Dear colleague,

Three hydrogen decay rates at one temperature, taken on Ge(100) with different amounts of isolated surface Si, determine the desorption constants of both kinds of site and the extra binding energy that Si provides. Here is the inversion, together with the way your errors pass through it.

The model

I take the surface as an array of dimers and assume that hydrogen is bound in pairs, at most one pair per dimer. A pair leaves as H₂ in a first-order step and does not return. A dimer is thus one site. No dimer contains two Si atoms, so if Si makes up a fraction c of the surface atoms, the Si–Ge dimers ("Si sites") have the fraction 2c and the Ge–Ge dimers ("Ge sites") the fraction x = 1 − 2c. The sites do not interact, and c stays fixed during a run.

There are three unknowns, taken to be independent of c: the desorption constants k_Si and k_Ge, and the extra binding energy ΔE of a pair on a Si site. At equal site entropy, the equilibrium occupations θ_Si and θ_Ge obey

θ_Si/(1 − θ_Si) = K θ_Ge/(1 − θ_Ge), with K = exp(ΔE/k_BT), (1)

where k_B is Boltzmann's constant and T the temperature. The total coverage is θ = (1 − x)θ_Si + xθ_Ge. When both occupations are much less than 1, equation (1) becomes θ_Si = Kθ_Ge. With r = (1 − x)/x, the shares of the hydrogen on Si sites and on Ge sites are then

p = rK/(1 + rK) and q = 1 − p.

Let n_Si = (1 − x)θ_Si and n_Ge = xθ_Ge. I describe transfer between the two populations by a single relaxation rate Γ. Detailed balance then fixes the rate constant from Ge to Si as pΓ and the reverse one as qΓ:

dn_Ge/dt = −(k_Ge + pΓ)n_Ge + qΓ n_Si,
dn_Si/dt = pΓ n_Ge − (k_Si + qΓ)n_Si.

With D = k_Ge − k_Si, the smaller of the two decay constants of this system is

λ = ½[Γ + k_Ge + k_Si − √(Γ² + 2ΓD(p − q) + D²)]
= q k_Ge + p k_Si − pqD²/Γ + …, (2)

where the second line is the expansion in D/Γ. For fast transfer, Γ ≫ |D|, the coverage therefore decays, after a transient of duration about 1/Γ, with the constant

k_eff = q k_Ge + p k_Si = [(1 − x)K k_Si + x k_Ge]/[(1 − x)K + x]. (3)

The data

The following values are made up for this exercise and rounded as readings would be. Each is −d ln θ/dt after the transient, at T = 600 K and θ = 0.001.

Sample 0: c = 0, k₀ = 0.203 s⁻¹
Sample 1: c = 0.010, k₁ = 0.0958 s⁻¹
Sample 2: c = 0.050, k₂ = 0.0368 s⁻¹
Sample 3: c = 0.025, k₃ = 0.0575 s⁻¹

Each rate has a relative standard error of 0.02 and each nonzero c one of 0.03, all independent. I use samples 0, 1 and 2 for the inversion and keep sample 3 as a check.

The inversion

Sample 0 has p = 0, so k_Ge = k₀. For the others, multiply equation (3) by 1 + rK and rearrange:

sᵢ ≡ (k₀ − kᵢ)/rᵢ = K(kᵢ − k_Si). (4)

The quantity sᵢ is built from the data, and it is a linear function of kᵢ with slope K and a zero at k_Si. Two samples fix that line:

K = (s₁ − s₂)/(k₁ − k₂), k_Si = k₁ − s₁/K, ΔE = k_BT ln K. (5)

From r₁ = 0.02041 and r₂ = 0.1111 we get s₁ = 5.253 s⁻¹ and s₂ = 1.496 s⁻¹. Hence K = 63.7, k_Si = 0.0133 s⁻¹ and ΔE = 215 meV. For sample 3, equation (3) then predicts 0.0569 s⁻¹, which differs from the reading by less than the reading's standard error.

The shares of hydrogen on Si sites are p₁ = 0.565 and p₂ = 0.876. The fraction of the desorbing flux that comes from Ge sites is q k_Ge/k_eff, which is 0.68 in sample 2. In that sample most of the hydrogen sits on Si sites, yet most of it leaves from Ge sites.

Equation (3) splits the decay constant into a Ge part qk_Ge and a Si part pk_Si, plotted here with their sum against c for T = 600 K and the constants just found. The sum passes through samples 0, 1 and 2 by construction, so only sample 3 tests it. The rate falls steeply as the first Si sites draw hydrogen away from the Ge sites, but the Ge part remains the larger one over the whole range shown.

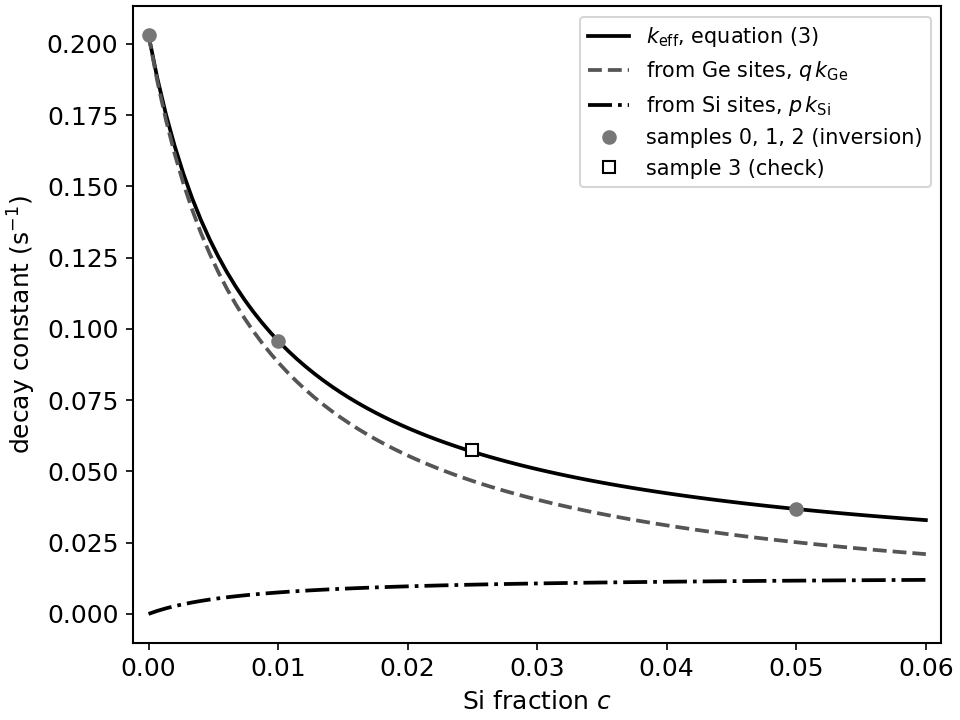

Random errors

I work to first order in the errors. Since δp = pq(δln K + δln r), varying equation (3) gives

δkᵢ = qᵢ δk₀ + pᵢ δk_Si − D pᵢqᵢ(δln K + δln rᵢ). (6)

Divide by pᵢ and collect the errors of the data in one quantity:

uᵢ ≡ (δkᵢ − qᵢ δk₀)/pᵢ + D qᵢ δln rᵢ = δk_Si − D qᵢ δln K.

These are two linear equations, for i = 1 and 2. With P = p₂ − p₁ = q₁ − q₂, their solution is δln K = (u₂ − u₁)/(DP) and δk_Si = (q₁u₂ − q₂u₁)/P. Written out,

δln K = δk₀/(Dp₁p₂) − δk₁/(Dp₁P) + δk₂/(Dp₂P) + (q₂ δln r₂ − q₁ δln r₁)/P, (7)

δk_Si = q₁q₂ δk₀/(p₁p₂) − q₂ δk₁/(p₁P) + q₁ δk₂/(p₂P) + Dq₁q₂(δln r₂ − δln r₁)/P. (8)

The composition enters through δln r = δc/(cx). Both p₁ and P stand in denominators, so choose the first Si-bearing sample with an appreciable share of its hydrogen on Si and the second with a clearly larger share. The midpoint p = ½ lies at c = 1/[2(1 + K)] = 0.0077.

Raising one datum at a time by its standard error shifts the results as follows.

k₀: δln K = 0.043, δk_Si = 4.4 × 10⁻⁴ s⁻¹
k₁: δln K = −0.057, δk_Si = −0.0013 s⁻¹
k₂: δln K = 0.014, δk_Si = 0.0012 s⁻¹
c₁: δln K = −0.043, δk_Si = −0.0010 s⁻¹
c₂: δln K = 0.013, δk_Si = 0.0011 s⁻¹

The largest contribution to both comes from k₁. Independent errors add in quadrature, giving a standard error σ = 0.086 for ln K and k_BTσ for ΔE. The parameters of the model are thus

k_Ge = 0.203 ± 0.004 s⁻¹,
k_Si = 0.0133 ± 0.0024 s⁻¹,
K = 64 ± 5,
ΔE = 215 ± 4 meV.

Summing the products of the two shifts in each line and dividing by the two standard errors gives a correlation coefficient of 0.84 between ln K and k_Si. Its positive sign agrees with equation (6): stronger binding lowers the rate, and a larger k_Si restores it.

Systematic errors

Suppose first that all Si fractions are overstated by the same relative amount ε. Then δln rᵢ = ε/xᵢ, and equation (7) gives δln K = ε(q₂/x₂ − q₁/x₁)/P. An assumed ε = 0.05 shifts ΔE by −2.5 meV. Repeating the rate measurements does not reduce this shift.

A thermometer offset δT common to all runs leaves K unchanged and shifts the inferred energy by ΔE δT/T. For an assumed δT = 5 K this is 1.8 meV.

Next consider the premise of low coverage. By equation (1), the ratio of the two populations is rK(1 − θ_Si)/(1 − θ_Ge). To first order, filling of the sites therefore raises each rate by Dpq(θ_Si − θ_Ge), with θ_Si = pθ/(1 − x) and θ_Ge = qθ/x. Inserting this in equation (7) gives

δln K = [q₂(θ_Si − θ_Ge)₂ − q₁(θ_Si − θ_Ge)₁]/P.

In sample 1 the Si sites have θ_Si = 0.028, more than twenty times the total coverage. The inferred ΔE is shifted by −1.8 meV, which is smaller in magnitude than its random error.

Finite transfer rates Γ₁ and Γ₂ in the two samples lower each rate by pqD²/Γ, according to equation (2). Equation (7) turns this into

δln K = D(q₁/Γ₁ − q₂/Γ₂)/P.

The two terms have opposite signs and q₁ > q₂, so this first-order bias stays below σ if both transfer rates exceed Dq₁/(Pσ) = 3.1 s⁻¹.

Finally, if binding a pair on a Si site gave an entropy larger by ΔS than on a Ge site, K would gain a factor exp(ΔS/k_B), and equation (5) would return ΔE + TΔS. Rates at one temperature cannot separate these two terms. The values of K, k_Si and k_Ge hold whatever ΔS is, while reading 215 meV as a binding energy rests on the premise of equal site entropy.

With best regards